\section*{Excitation energies from the Casida equation}

\subsection*{Premises and conventions}

By the Lehmann representation, the linear density response of a system in a nondegenerate ground state has poles at the energies of the excitations that a weak potential can drive. We locate these poles under four premises.

\begin{enumerate}
\item The electrons are nonrelativistic and the nuclei are fixed. The coordinate $\xi=(\mathbf r,\sigma)$ combines position and spin, and $\int d\xi$ includes the spin sum. Every potential is a potential energy.

\item The density $n(\xi,t)$ is reproduced by independent electrons in the Kohn--Sham (KS) potential $v_s$, the sum of the external, Hartree and exchange-correlation (xc) potentials. The KS ground state is one determinant of orthonormal spin orbitals $\phi_p$ with energies $\varepsilon_p$. Indices $i,j$ label occupied orbitals, $a,b$ virtual (empty) ones, and $p,q,r,s$ either kind. We retain $N$ pairs $ia$ of equal spin, each with a gap $D_{ia}=\varepsilon_a-\varepsilon_i>0$.

\item The xc potential is adiabatic: it is the derivative of an energy functional $E_{\rm xc}[n]$, evaluated at the instantaneous density.

\item The drive is $\delta v(\xi)e^{-iEt/\hbar}+\text{c.c.}$, with $E=\hbar\omega$, and is treated to first order. We take $\operatorname{Im}E>0$, so that the drive vanishes in the distant past, and continue the results to real $E$. The symbols $\delta n$ and $\delta v_s$ likewise denote amplitudes of $e^{-iEt/\hbar}$.
\end{enumerate}

A density change alters the Hartree and xc potentials. Linearising both gives
\begin{equation}\label{eq:feedback}
\delta v_s(\xi)=\delta v(\xi)+\int f(\xi,\xi')\,\delta n(\xi')\,d\xi',
\end{equation}
with the Hartree-xc kernel
\begin{equation}
f(\xi,\xi')=\frac{e^2}{4\pi\epsilon_0|\mathbf r-\mathbf r'|}
+\frac{\delta^2E_{\rm xc}}{\delta n(\xi)\,\delta n(\xi')}.
\end{equation}
By premise 3 this kernel is real, symmetric and independent of $E$.

\subsection*{Step 1: the response of independent electrons}

Define the orbital products and the projections of the two potentials on them:
\begin{equation}
\rho_{pq}=\phi_p^*\phi_q=\rho_{qp}^*,\qquad
w_{pq}=\int\rho_{pq}^*\,\delta v_s\,d\xi,\qquad
v_{pq}=\int\rho_{pq}^*\,\delta v\,d\xi .
\end{equation}
Write each perturbed occupied orbital as $e^{-i\varepsilon_it/\hbar}[\phi_i+\sum_p c_{ip}(t)\phi_p]$. Conservation of orthonormality requires $c_{ij}+c_{ji}^*=0$ to first order, so the occupied admixtures cancel in the density. Projecting the time-dependent KS equation on a virtual orbital $\phi_a$ gives
\begin{equation}
i\hbar\,\dot c_{ia}=D_{ia}c_{ia}+w_{ia}e^{-iEt/\hbar}+w_{ai}^*e^{iE^*t/\hbar}.
\end{equation}
The solution that vanishes in the distant past is $c_{ia}=X_{ia}e^{-iEt/\hbar}+Y_{ia}^*e^{iE^*t/\hbar}$. Matching the two exponentials yields
\begin{equation}\label{eq:XY}
X_{ia}=\frac{w_{ia}}{E-D_{ia}},\qquad
Y_{ia}=-\frac{w_{ai}}{E+D_{ia}} .
\end{equation}
The first-order density is $\sum_{ia}(c_{ia}\rho_{ia}+\text{c.c.})$, and its $e^{-iEt/\hbar}$ part has the amplitude
\begin{equation}\label{eq:dn}
\delta n=\sum_{ia}\left(X_{ia}\rho_{ia}+Y_{ia}\rho_{ai}\right).
\end{equation}
Inserting \eqref{eq:XY} gives $\delta n=\chi_s\,\delta v_s$, where a product of kernels and functions implies integration over the shared coordinate, and
\begin{equation}\label{eq:chis}
\chi_s(\xi,\xi';E)=\sum_{ia}\left[
\frac{\rho_{ia}(\xi)\rho_{ia}^*(\xi')}{E-D_{ia}}
-\frac{\rho_{ia}^*(\xi)\rho_{ia}(\xi')}{E+D_{ia}}\right].
\end{equation}
The poles of this KS response lie at the bare gaps $\pm D_{ia}$.

\subsection*{Step 2: the Dyson equation}

The interacting response $\chi$ is defined by $\delta n=\chi\,\delta v$. Equation \eqref{eq:feedback} gives $\delta n=\chi_s(\delta v+f\,\delta n)$. Since this holds for any $\delta v$,
\begin{equation}\label{eq:dyson}
\chi=\chi_s+\chi_s f\chi .
\end{equation}
This is the Dyson equation. Both terms on its right begin with $\chi_s$, so the interacting density change has the form \eqref{eq:dn}. The integral equation therefore reduces to equations for the $N$ pairs of numbers $X_{ia}$ and $Y_{ia}$.

\subsection*{Step 3: the matrix form}

Define the kernel matrix elements
\begin{equation}
K_{pq,rs}=\iint\rho_{pq}^*(\xi)\,f(\xi,\xi')\,\rho_{rs}(\xi')\,d\xi\,d\xi' .
\end{equation}
Insert \eqref{eq:dn} into \eqref{eq:feedback}, multiply by $\rho_{pq}^*$ and integrate:
\begin{equation}
w_{pq}=v_{pq}+\sum_{jb}\left(K_{pq,jb}X_{jb}+K_{pq,bj}Y_{jb}\right).
\end{equation}
By \eqref{eq:XY}, $w_{ia}=(E-D_{ia})X_{ia}$ and $w_{ai}=-(E+D_{ia})Y_{ia}$. Eliminating $w$ leaves
\begin{align}
(D_{ia}-E)X_{ia}+\sum_{jb}\left(K_{ia,jb}X_{jb}+K_{ia,bj}Y_{jb}\right)&=-v_{ia},\label{eq:rowX}\\
(D_{ia}+E)Y_{ia}+\sum_{jb}\left(K_{ai,jb}X_{jb}+K_{ai,bj}Y_{jb}\right)&=-v_{ai}.\label{eq:rowY}
\end{align}
Now introduce the $N\times N$ matrices
\begin{equation}
A_{ia,jb}=\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)+K_{ia,jb},\qquad
B_{ia,jb}=K_{ia,bj}.
\end{equation}
Because $f$ is real, $K_{ai,jb}=K_{ia,bj}^*$ and $K_{ai,bj}=K_{ia,jb}^*$, so \eqref{eq:rowY} contains $B^*$ and $A^*$. Because $f$ is also symmetric, $A$ is Hermitian and $B$ is symmetric. Equations \eqref{eq:rowX} and \eqref{eq:rowY} combine into
\begin{equation}\label{eq:driven}
(M-E\Lambda)U=-V,\qquad
M=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\qquad
\Lambda=\begin{pmatrix}1&0\\0&-1\end{pmatrix},
\end{equation}
where $M$ is Hermitian, the column $U$ stacks $X$ on $Y$, and $V$ stacks $v_{ia}$ on $v_{ai}$.

Collect the products in the row vector $R(\xi)=(\rho_{ia},\rho_{ai})$. Then $\delta n=RU$ and $V=\int R^\dagger\delta v\,d\xi$, so the solution of \eqref{eq:dyson} is
\begin{equation}\label{eq:chi}
\chi(\xi,\xi';E)=-R(\xi)\,(M-E\Lambda)^{-1}R^\dagger(\xi').
\end{equation}

\subsection*{Step 4: the condition for a pole}

The vector $R$ does not depend on $E$, so a pole of \eqref{eq:chi} requires $M-E\Lambda$ to be singular. Equivalently, \eqref{eq:driven} must have a nonzero solution at zero drive, $V=0$:
\begin{equation}\label{eq:casida}
\boxed{\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}
\begin{pmatrix}X\\Y\end{pmatrix}
=\hbar\omega\begin{pmatrix}1&0\\0&-1\end{pmatrix}
\begin{pmatrix}X\\Y\end{pmatrix}}
\end{equation}
This is the Casida equation, valid under premises 1 to 4. It is called a pseudo-eigenvalue equation because the metric $\Lambda$ is indefinite.

To find which roots are poles, we add the premise of stability: $M$ is positive definite. Then $\Lambda U=E^{-1}MU$ is a Hermitian eigenproblem with a positive metric, so it has real roots and a complete set of $M$-orthogonal eigenvectors. Complex conjugation of \eqref{eq:casida} shows that a solution $(X,Y)$ at $E$ has a partner $(Y^*,X^*)$ at $-E$. There are thus $N$ positive roots.

The relation $U^\dagger MU=E\,U^\dagger\Lambda U$ shows that $U^\dagger\Lambda U$ has the sign of $E$. We can therefore normalise to $U_m^\dagger\Lambda U_n=\operatorname{sgn}(E_n)\,\delta_{mn}$, which for a positive root reads $X^\dagger X-Y^\dagger Y=1$. In this basis $M-E\Lambda$ is diagonal, with inverse
\begin{equation}
(M-E\Lambda)^{-1}=\sum_n\operatorname{sgn}(E_n)\,\frac{U_nU_n^\dagger}{E_n-E}.
\end{equation}
Define the transition density $t_n=RU_n$; the partner solution has $t_n^*$. Equation \eqref{eq:chi} becomes
\begin{equation}
\chi(\xi,\xi';E)=\sum_{E_n>0}\left[
\frac{t_n(\xi)t_n^*(\xi')}{E-E_n}
-\frac{t_n^*(\xi)t_n(\xi')}{E+E_n}\right].
\end{equation}
This has the form of \eqref{eq:chis}, with roots in place of gaps. Each positive root with $t_n\neq0$ is a pole, and hence an excitation energy for the chosen functional and orbital set. The kernel part of $M$ is $\iint R^\dagger fR\,d\xi\,d\xi'$, which annihilates any $U_n$ with $t_n=0$. Such a root stays at a bare gap and contributes no pole.

\subsection*{Step 5: real orbitals and closed shells}

For real orbitals $\rho_{ia}=\rho_{ai}$, so $A=D+K$ and $B=K$, where $D$ is the diagonal matrix of gaps and $K$ has elements $K_{ia,jb}$. Adding and subtracting the two rows of \eqref{eq:casida} gives
\begin{equation}\label{eq:pm}
(A+B)(X+Y)=E\,(X-Y),\qquad D\,(X-Y)=E\,(X+Y).
\end{equation}
Eliminate $X-Y$ with the second equation and set $F=D^{-1/2}(X+Y)$. The result is a symmetric problem of half the size:
\begin{equation}\label{eq:half}
\left(D^2+2D^{1/2}KD^{1/2}\right)F=E^2F .
\end{equation}

For a closed shell, both spins share the same spatial orbitals, and we take $f_{\uparrow\uparrow}=f_{\downarrow\downarrow}$ and $f_{\uparrow\downarrow}=f_{\downarrow\uparrow}$. The sum and difference of the spin-up and spin-down amplitudes then decouple. The sum describes singlets and the difference triplets, each obeying \eqref{eq:half} with
\begin{equation}\label{eq:spin}
K^{S,T}_{ia,jb}=\iint\rho_{ia}(\mathbf r)\left(f_{\uparrow\uparrow}\pm f_{\uparrow\downarrow}\right)\rho_{jb}(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
The spin-independent Coulomb term enters twice for singlets (upper sign) and cancels for triplets.

\subsection*{Illustration: the $\pi_u\to\pi_g$ manifold of a model of N$_2$}

We model the process gas N$_2$ as a closed shell with its axis along $z$, retaining the transitions from a filled $\pi_u$ pair to an empty $\pi_g$ pair. They share an assumed gap $D=10$~eV. With coordinates in units of an assumed length $\ell=0.6$~\AA, the model orbitals are
\begin{equation}
u_\mu=\sqrt2\,\pi^{-3/4}\mu\,e^{-r^2/2},\qquad
g_\mu=2\pi^{-3/4}\mu z\,e^{-r^2/2},\qquad \mu=x,y .
\end{equation}
The xc kernel, in physical coordinates, is the contact form $-\lambda\,\delta_{\sigma\sigma'}\delta(\mathbf r-\mathbf r')$, with an assumed strength $\lambda=10$~eV\,\AA$^3$. All energies below belong to this model.

Let $r_\perp$ and $\varphi$ be the distance from the axis and the azimuth. The four products $\rho_{\mu\nu}=u_\mu g_\nu$ combine into
\begin{align}
\Sigma_u^+:&\quad(\rho_{xx}+\rho_{yy})/\sqrt2=2\pi^{-3/2}r_\perp^2z\,e^{-r^2}\equiv\rho_\Sigma,\\
\Delta_u:&\quad(\rho_{xx}-\rho_{yy})/\sqrt2=\rho_\Sigma\cos2\varphi\equiv\rho_\Delta,\\
\Delta_u:&\quad(\rho_{xy}+\rho_{yx})/\sqrt2=\rho_\Sigma\sin2\varphi,\\
\Sigma_u^-:&\quad(\rho_{xy}-\rho_{yx})/\sqrt2=0 .
\end{align}
The kernel is unchanged by rotations about the axis and by reflections in planes containing it. Hence $K$ is diagonal in this basis and the two $\Delta_u$ components are degenerate. For each combination, \eqref{eq:half}, \eqref{eq:pm} and \eqref{eq:spin} reduce to
\begin{equation}\label{eq:single}
E=\sqrt{D^2+2DK},\qquad \frac YX=\frac{D-E}{D+E},\qquad
K^S=2\cdot J-\lambda C,\qquad K^T=-\lambda C .
\end{equation}
With $\tilde\rho(\mathbf k)=\int\rho\,e^{-i\mathbf k\cdot\mathbf r}d^3r$ and $E_C=e^2/(4\pi\epsilon_0\ell)$, the Coulomb and contact integrals are
\begin{equation}
J=E_C\int\frac{|\tilde\rho|^2}{2\pi^2k^2}\,d^3k,\qquad
C=\frac1{\ell^3}\int\rho^2\,d^3r .
\end{equation}
Differentiating the transform of the Gaussian gives
\begin{equation}
\tilde\rho_\Sigma=-ik_z\left(1-\frac{k_x^2+k_y^2}{4}\right)e^{-k^2/4},\qquad
\tilde\rho_\Delta=ik_z\,\frac{k_x^2-k_y^2}{4}\,e^{-k^2/4}.
\end{equation}
The angular averages of $\cos^2\theta\,\sin^{2m}\theta$ for $m=0,1,2$ are $1/3$, $2/15$ and $8/105$. The radial integrals are $\int_0^\infty k^{2m}e^{-k^2/2}dk=(2m-1)!!\sqrt{\pi/2}$, and $\cos^2(2\varphi)$ averages to $1/2$. Therefore
\begin{equation}
J_\Sigma=\sqrt{\frac2\pi}\left(\frac13-\frac15+\frac1{14}\right)E_C,\qquad
J_\Delta=\sqrt{\frac2\pi}\,\frac{E_C}{28}.
\end{equation}
The contact integral factorises into an in-plane and an axial Gaussian moment:
\begin{equation}
C_\Sigma=\frac{4}{\pi^3\ell^3}\cdot\frac\pi4\cdot\frac14\sqrt{\frac\pi2}
=\frac{1}{2(2\pi)^{3/2}\ell^3},\qquad C_\Delta=\frac{C_\Sigma}{2}.
\end{equation}
The assumed parameters give $J_\Sigma=3.92$~eV, $J_\Delta=0.684$~eV and $\lambda C_\Sigma=1.47$~eV. Equation \eqref{eq:single} then yields the following roots, with the left superscript marking singlet (1) or triplet (3).

\begin{center}
\begin{tabular}{lrrrr}
\hline
State & $K$ (eV) & $D+K$ (eV) & $E$ (eV) & $Y/X$\\
\hline
$^3\Sigma_u^+$ & $-1.47$ & $8.53$ & $8.40$ & $0.087$\\
$^3\Delta_u$ & $-0.73$ & $9.27$ & $9.24$ & $0.040$\\
$^1\Sigma_u^-$, $^3\Sigma_u^-$ & $0$ & $10.00$ & $10.00$ & $0$\\
$^1\Delta_u$ & $0.63$ & $10.63$ & $10.61$ & $-0.030$\\
$^1\Sigma_u^+$ & $6.37$ & $16.37$ & $15.08$ & $-0.203$\\
\hline
\end{tabular}
\end{center}

The eigenvalues of $M$ are $A\pm B=(D+K)\pm K$. They are positive in every row, so the stability premise holds; it would be lost in $^3\Sigma_u^+$ at $\lambda=D/(2C_\Sigma)=34.0$~eV\,\AA$^3$.

Setting $B=0$ would give the roots $D+K$. Since $E^2=(D+K)^2-K^2$, the coupling between $X$ and $Y$ lowers every root with $K\neq0$, in the case of $^1\Sigma_u^+$ by $1.29$~eV.

The $\Sigma_u^-$ roots have zero transition density, so they remain at $D$ and contribute no pole to $\chi$. The attractive xc kernel puts the $^3\Sigma_u^+$ and $^3\Delta_u$ roots below $D$, while the Coulomb term outweighs it in $^1\Delta_u$ and $^1\Sigma_u^+$ and puts them above. One KS gap thus splits into five distinct roots spanning $6.68$~eV.

The $^3\Sigma_u^+$ root falls ever more steeply as the xc attraction grows, and reaches zero at the stability limit $\lambda=34.0$~eV\,\AA$^3$. The figure shows the roots \eqref{eq:single} against $\lambda$ at fixed $D=10$~eV and $\ell=0.6$~\AA, with the $\Sigma_u^-$ roots as the horizontal line at $D$. The other two triplets start from this line at $\lambda=0$, while the Coulomb term keeps $^1\Sigma_u^+$ above it throughout and $^1\Delta_u$ above it up to $\lambda=18.6$~eV\,\AA$^3$.

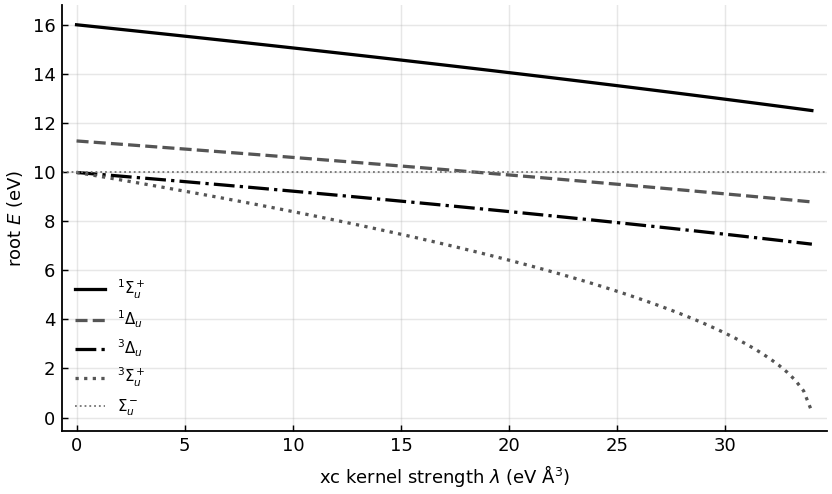

